# Lanczos stick spectrum as Gaussian quadrature

**Student:** I have a model spectrum with many vibronic lines. You claim that a small tridiagonal matrix replaces it. Why should a few false lines say anything about the true ones?

**Lecturer:** Because they satisfy a precise set of conditions. Take a model point defect in a gate oxide, with two excited electronic states, $|1\rangle$ and $|2\rangle$, and three local modes. Modes $a$ and $b$ tune the electronic energies, and mode $c$ couples the states:

$$H=\sum_{i=a,b,c}\hbar\omega_i a_i^\dagger a_i+\sum_{s=1,2}|s\rangle\langle s|\left(\epsilon_s+\kappa_a^{(s)}Q_a+\kappa_b^{(s)}Q_b\right)+\lambda Q_c\left(|1\rangle\langle2|+|2\rangle\langle1|\right).$$

Here $Q_i=(a_i+a_i^\dagger)/\sqrt2$, $\epsilon_2=\Delta/2$ and $\epsilon_1=-\Delta/2$. Energies are counted from the midpoint of the two vertical excitation energies. The electronic ground state has the same oscillators, centred at $Q_i=0$.

**Student:** And the starting state?

**Lecturer:** Absorption starts in the vibrational ground state. I assume a constant transition dipole that reaches $|2\rangle$ and not $|1\rangle$. The normalised Franck-Condon state is then $|\phi_0\rangle=|2\rangle|000\rangle$. With $H|n\rangle=E_n|n\rangle$, the spectrum of unit area is

$$I(E)=\sum_n|\langle n|\phi_0\rangle|^2\,\delta(E-E_n),\qquad \mu_m=\int E^m I(E)\,dE=\langle\phi_0|H^m|\phi_0\rangle .$$

The dipole strength and the photon-energy prefactor of the absorption cross-section are left out. I cap each mode at three quanta, so $H$ is a finite real symmetric matrix.

**Student:** Now the recursion.

**Lecturer:** Orthonormalise $\phi_0,H\phi_0,H^2\phi_0,\dots$ in that order and call the results $q_0,q_1,\dots$. The vector $Hq_k$ lies in the span of $q_0,\dots,q_{k+1}$, so $\langle q_j|H|q_k\rangle=0$ for $j>k+1$. By symmetry it also vanishes for $j<k-1$. Hence

$$Hq_k=\beta_{k+1}q_{k+1}+\alpha_kq_k+\beta_kq_{k-1},\qquad q_0=\phi_0,\quad \beta_0=0. \tag{1}$$

The phases are chosen so that $\beta_k>0$ until the recursion ends. "$N$ steps" means the vectors $q_0,\dots,q_{N-1}$ and the $N\times N$ matrix $T_N$, with diagonal $\alpha_0,\dots,\alpha_{N-1}$ and off-diagonal $\beta_1,\dots,\beta_{N-1}$. Let $\theta_j$ be its eigenvalues, $s_j$ its normalised real eigenvectors with components $s_{kj}$, $k=0,\dots,N-1$, and $w_j=s_{0j}^2$. For $\beta_1,\dots,\beta_N>0$ the claims are:

1. $\sum_jw_j\theta_j^m=\mu_m$ for $m=0,\dots,2N-1$.
2. The $\theta_j$ are the poles, and the $w_j$ the residues, of the $N$-level continued fraction of $G(z)=\langle\phi_0|(z-H)^{-1}|\phi_0\rangle$.
3. The sticks fix the broadened envelope on an energy scale proportional to $W/N$, where $W=E_{\max}-E_{\min}$. The factor depends on the error you accept.

## First derivation: orthogonal polynomials

**Student:** You have $N$ sticks. I would expect $N$ matched moments, not $2N$.

**Lecturer:** Each stick has a position and a weight, which makes $2N$ free numbers. The proof shows that the Lanczos choice uses them all. By (1), $q_k=p_k(H)\phi_0$ with a polynomial $p_k$ of degree $k$, where $p_0=1$ and

$$x\,p_k(x)=\beta_{k+1}p_{k+1}(x)+\alpha_kp_k(x)+\beta_kp_{k-1}(x). \tag{2}$$

Write $\langle f\rangle=\int f(E)I(E)\,dE=\langle\phi_0|f(H)|\phi_0\rangle$. Orthonormality of the vectors becomes $\langle p_jp_k\rangle=\delta_{jk}$.

**Student:** Where do the eigenvalues of $T_N$ enter?

**Lecturer:** Read $T_Ns=\theta s$ row by row. The rows before the last are (2) at $x=\theta$, so they force $s_k=s_0\,p_k(\theta)$. Therefore $s_0\neq0$, since otherwise $s$ would vanish. The last row then requires $\beta_Np_N(\theta)=0$. Every eigenvalue is a zero of $p_N$. Two eigenvectors with the same $\theta$ would be proportional, so the $N$ eigenvalues are distinct and exhaust the zeros of $p_N$.

With the sign choice $s_{0j}=\sqrt{w_j}$ we have $s_{kj}=\sqrt{w_j}\,p_k(\theta_j)$. The matrix of eigenvectors is orthogonal, so its rows are orthonormal. Rows $0$ and $k$ give

$$\sum_jw_j\,p_k(\theta_j)=\delta_{k0},\qquad k=0,\dots,N-1. \tag{3}$$

**Student:** That covers degrees up to $N-1$. You still owe me the other half.

**Lecturer:** Take any polynomial $f$ of degree at most $2N-1$ and divide it by $p_N$: $f=h\,p_N+r$, with $h$ and $r$ of degree at most $N-1$. In the true spectrum $\langle hp_N\rangle=0$, because $p_N$ is orthogonal to all lower degrees. On the sticks $hp_N$ vanishes, because $p_N(\theta_j)=0$. What remains is $r=\sum_{k<N}c_kp_k$. Its true average is $c_0$, and by (3) its stick average is also $c_0$. Thus

$$\langle f\rangle=\sum_jw_jf(\theta_j),\qquad \deg f\le2N-1. \tag{4}$$

This is Gaussian quadrature with the spectrum as weight function. The choice $f=x^m$ proves claim 1.

**Student:** Does the match stop there, or did your proof just run out?

**Lecturer:** It stops. Take $f=p_N^2$. The true average is 1 and the stick average is 0. By (2) the leading coefficient of $p_N$ is $1/(\beta_1\cdots\beta_N)$, and all lower powers in $p_N^2$ are matched. So

$$\mu_{2N}-\sum_jw_j\theta_j^{2N}=(\beta_1\beta_2\cdots\beta_N)^2>0. \tag{5}$$

**Student:** And the continued fraction?

**Lecturer:** Define $u_k(z)=\left\langle\dfrac{p_k(z)-p_k(x)}{z-x}\right\rangle$, with the average over $x$. For $k=N$ the integrand is a polynomial in $x$ of degree $N-1$, so (4) applies and gives

$$u_N(z)=p_N(z)\sum_j\frac{w_j}{z-\theta_j}.$$

Subtract (2) at $x$ from (2) at $z$, divide by $z-x$ and average. For $k\ge1$ the extra term $\langle p_k\rangle$ is zero, so $u_k$ obeys the recurrence of $p_k(z)$, with $u_0=0$ and $u_1=1/\beta_1$. Multiply both sequences by $\beta_1\cdots\beta_k$ and call the results $A_k$ and $B_k$. Both satisfy

$$X_{k+1}=(z-\alpha_k)X_k-\beta_k^2X_{k-1}\quad(k\ge1),$$

with $A_0=0$, $A_1=1$, $B_0=1$, $B_1=z-\alpha_0$. By the Wallis-Euler recurrences these are the numerators and denominators of a continued fraction, so

$$\sum_j\frac{w_j}{z-\theta_j}=\frac{A_N}{B_N}=\cfrac{1}{z-\alpha_0-\cfrac{\beta_1^2}{z-\alpha_1-\cdots-\cfrac{\beta_{N-1}^2}{z-\alpha_{N-1}}}}\equiv G_N(z). \tag{6}$$

That is claim 2.

**Student:** Matched moments are abstract. I look at an envelope with a finite linewidth.

**Lecturer:** Then broaden each line to a Lorentzian of half-width $\eta$, which gives $I_\eta(E)=-\operatorname{Im}G(E+i\eta)/\pi$. Map $[E_{\min},E_{\max}]$ onto $x\in[-1,1]$ and let $\zeta$ be the image of $E+i\eta$, so that $\operatorname{Im}\zeta=2\eta/W$. With the Chebyshev polynomial $C_{2N}(\cos v)=\cos2Nv$, split

$$\frac1{\zeta-x}=\frac{C_{2N}(\zeta)-C_{2N}(x)}{C_{2N}(\zeta)(\zeta-x)}+\frac{C_{2N}(x)}{C_{2N}(\zeta)(\zeta-x)}.$$

The first term is a polynomial in $x$ of degree $2N-1$, so the sticks average it correctly. The error comes from the second term. Each $\theta_j$ is an expectation value of $H$ in a normalised state, so it lies in the same interval, where $|C_{2N}(x)|\le1$.

**Student:** You still need the size of $C_{2N}(\zeta)$.

**Lecturer:** Put $\zeta=\cosh(u+iv)$ with $u>0$. Then $|C_{2N}(\zeta)|^2=\sinh^22Nu+\cos^22Nv\ge\sinh^22Nu$. Also $2\eta/W=\sinh u\sin v\le\sinh u$. Both averages carry total weight 1, and $|\zeta-x|\ge2\eta/W$. Returning to energy units,

$$|I_\eta(E)-I_\eta^{(N)}(E)|\le\frac1{\pi\eta}\,\frac{2}{\sinh\left[2N\operatorname{arsinh}(2\eta/W)\right]}. \tag{7}$$

The prefactor $1/(\pi\eta)$ is the peak height of one line that carries the whole intensity. For an error of at most $\varepsilon$ in that unit it suffices that

$$\eta\ge\frac W2\sinh\left[\frac{\operatorname{arsinh}(2/\varepsilon)}{2N}\right]\;\longrightarrow\;\frac{W}{4N}\operatorname{arsinh}\frac2\varepsilon\quad(N\to\infty).$$

This is claim 3.

## Second derivation: eliminating the rest of the chain

**Student:** Suppose I distrust polynomials. Can you get there without them?

**Lecturer:** Yes, with matrix blocks. The space is finite, so recursion (1) ends after some $K$ vectors. They span a space that $H$ maps into itself, so $G(z)=[(z-T_K)^{-1}]_{00}$. Take $N<K$ and cut the chain after $q_{N-1}$. The two pieces are joined by the single element $\beta_N$. Let $g(z)$ be the first diagonal element of the resolvent of the detached tail. Block elimination of the tail gives the upper-left block of the full resolvent as

$$(z-T_N-\beta_N^2\,g(z)\,e\,e^{\mathsf T})^{-1}, \tag{8}$$

where $e$ is the unit vector of the last site, $N-1$.

**Student:** So the sticks come from dropping $g$?

**Lecturer:** Exactly that. Define $G_N(z)=[(z-T_N)^{-1}]_{00}$. Expansion in the eigenvectors of $T_N$ gives

$$G_N(z)=\sum_j\frac{s_{0j}^2}{z-\theta_j}.$$

So the squared first components are residues. None of them is zero: if $s_{0j}=0$, the first row of the eigenvalue equation gives $s_{1j}=0$, the next gives $s_{2j}=0$, and so on. The same argument excludes a repeated eigenvalue, since two independent eigenvectors could be combined into one with a zero first component.

Now apply block elimination to $T_N$ itself, with the first site as one block. It gives $G_N=1/(z-\alpha_0-\beta_1^2G^{(1)})$, where $G^{(1)}$ belongs to the chain without its first site. Repeat this down to the last site, and the continued fraction in (6) appears. Claim 2 is done.

**Student:** You dropped a whole tail. Why do any moments survive?

**Lecturer:** Because the start sits at one end of the chain and the cut at the other. Let $M_1$ be the matrix inverted in (8), and $M_0=z-T_N$. From $M_1^{-1}-M_0^{-1}=M_1^{-1}(M_0-M_1)M_0^{-1}$,

$$G-G_N=\beta_N^2\,g\,[M_1^{-1}]_{0,N-1}\,[M_0^{-1}]_{N-1,0}.$$

Write $D_k(z)=\det(z-T_k)$, with $D_0=1$. The cofactor for a corner element is the determinant of a triangular matrix with entries $-\beta_k$ on its diagonal. The signs cancel, and the corner of $M_0^{-1}$ is $\beta_1\cdots\beta_{N-1}/D_N$. The matrix $M_1$ differs from $M_0$ in the last diagonal entry alone. It has the same cofactor and the determinant $D_N-\beta_N^2gD_{N-1}$. Therefore

$$G-G_N=\frac{(\beta_1\cdots\beta_N)^2\,g}{D_N\,(D_N-\beta_N^2\,g\,D_{N-1})}. \tag{9}$$

For large $|z|$, $g\to1/z$ and $D_N\to z^N$ to leading order, so the right side starts with $(\beta_1\cdots\beta_N)^2z^{-2N-1}$.

**Student:** And the left side?

**Lecturer:** For $|z|$ above every $|E_n|$, the geometric series gives $G(z)=\sum_m\mu_mz^{-m-1}$. The sticks give the same series with their own moments. The coefficients agree through $z^{-2N}$, which means $m=2N-1$. The next coefficient reproduces the deficit (5). Claim 1 follows without any division of polynomials.

**Student:** Then get the resolution without Chebyshev polynomials, too.

**Lecturer:** Use time. Let $C(t)=\langle\phi_0|e^{-iHt/\hbar}|\phi_0\rangle$ and let $C_N(t)=\sum_jw_je^{-i\theta_jt/\hbar}$. Count energies from the centre of the range. This shift multiplies both functions by the same phase, and the binomial theorem keeps the moments matched. The Taylor series then agree through $t^{2N-1}$. The remainder of $e^{-iy}$ after these terms is at most $|y|^{2N}/(2N)!$, and $|y|\le Wt/2\hbar$. With $(2N)!>(2N/e)^{2N}$,

$$|C(t)-C_N(t)|\le\frac{2}{(2N)!}\left(\frac{Wt}{2\hbar}\right)^{2N}<2\left(\frac{eWt}{4N\hbar}\right)^{2N},\qquad t>0. \tag{10}$$

A Lorentzian half-width $\eta$ multiplies $C(t)$ by $e^{-\eta t/\hbar}$, with decay time $\hbar/\eta$. If $\eta=eW/(4N\sigma)$ with $0<\sigma<1$, the error up to that time is below $2\sigma^{2N}$. Again the energy scale is $W/N$ times a factor set by the tolerance.

## Four steps for the defect model

**Student:** Show me numbers.

**Lecturer:** All parameters are assumed: $\Delta=$ 600 meV; $\hbar\omega_a,\hbar\omega_b,\hbar\omega_c=$ 80, 120, 100 meV; $\lambda=$ 250 meV; $\kappa_a^{(2)},\kappa_b^{(2)}=$ 160, −200 meV; $\kappa_a^{(1)},\kappa_b^{(1)}=$ −100, 100 meV.

The coupling $\lambda Q_c$ changes the electronic state and shifts $n_c$ by one. From $\phi_0$ one therefore reaches $|2\rangle$ with even $n_c$ and $|1\rangle$ with odd $n_c$. With the cap this leaves $4^3$ basis states.

The first step can be done by hand. Acting once with $H$ gives $\alpha_0=\Delta/2$ and

$$\beta_1^2=\tfrac12\left[(\kappa_a^{(2)})^2+(\kappa_b^{(2)})^2+\lambda^2\right],$$

so $\beta_1=$ 0.253 eV. Four steps give these sticks:

| $j$ | $\theta_j$ (eV) | $w_j$ |
|---|---|---|
| 1 | −0.336 | 0.0756 |
| 2 | 0.146 | 0.361 |
| 3 | 0.458 | 0.525 |
| 4 | 0.859 | 0.0375 |

Moments 0 to 7 agree with those of the full matrix. The eighth is 0.01244 eV$^8$ for the full matrix and 0.01216 eV$^8$ for the sticks. The gap is $(\beta_1\beta_2\beta_3\beta_4)^2=$ 2.77 × 10⁻⁴ eV$^8$.

**Student:** Your cap at three quanta looks arbitrary. Would a higher cap move the sticks?

**Lecturer:** Not these four. Each action of $H$ raises a mode by at most one quantum, so $q_k$ holds at most $k$ quanta per mode. The matrix $T_4$ needs $q_0$ to $q_3$ and the elements of $H$ between them, all of which fit under the cap.

**Student:** And the resolution?

**Lecturer:** The capped matrix has $W=$ 2.03 eV. At $N=4$ and $\eta=W/N=$ 0.508 eV, bound (7) is 0.0852 of the height $1/(\pi\eta)$. For $\eta=$ 100 meV and $\varepsilon=$ 0.05, the bound is met once $N$ exceeds 22.3. If the recursion ends earlier, the sticks are already the lines of the capped model.

The number of steps $N$ at which bound (7) equals the tolerance $\varepsilon$, treated as continuous, is plotted against the half-width $\eta$ for three tolerances, with $W$ fixed at 2.03 eV. At small $\eta$ the curves are nearly straight and parallel on the logarithmic axes, since there $N$ grows as $W/\eta$. A stricter tolerance moves the curve up.

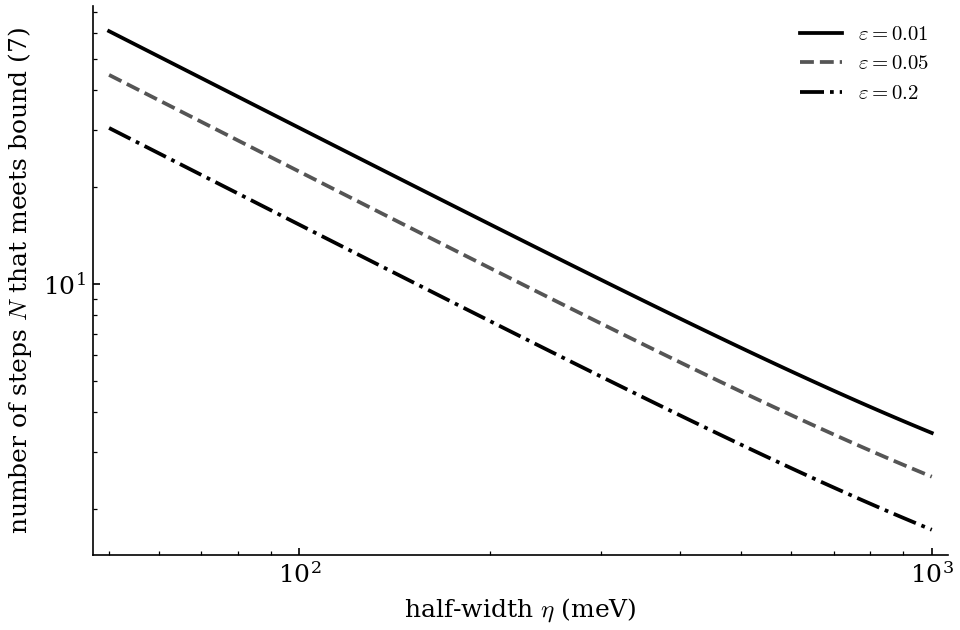

## What each route assumes

**Student:** So which assumptions belong to which proof?

**Lecturer:** Both use a Hermitian $H$, a normalised start vector, and recursion (1) with orthonormal vectors, hence exact arithmetic. Both take $\beta_1,\dots,\beta_N>0$. The reading as an absorption spectrum adds the constant dipole, the dark state $|1\rangle$ and the cold initial state.

The polynomial route needs a non-negative spectrum with finite moments through order $2N$ and more than $N$ lines of nonzero intensity. Its moment proof needs no upper end of the spectrum. Its envelope bound (7) does, because the Chebyshev map requires a finite $W$.

The elimination route, as written, needs a finite chain: the tail must have a resolvent element $g$ that behaves as $1/z$, and the series in $1/z$ must converge beyond the largest $|E_n|$. It uses no orthogonality of polynomials. Its time bound (10) also requires a finite $W$.

**Student:** Then for uncapped oscillators neither envelope bound applies directly?

**Lecturer:** Right. Their energies have no upper limit, so $W$ is infinite. With a cap, $W$ is finite, and both bounds compare the sticks with the spectrum of that capped matrix.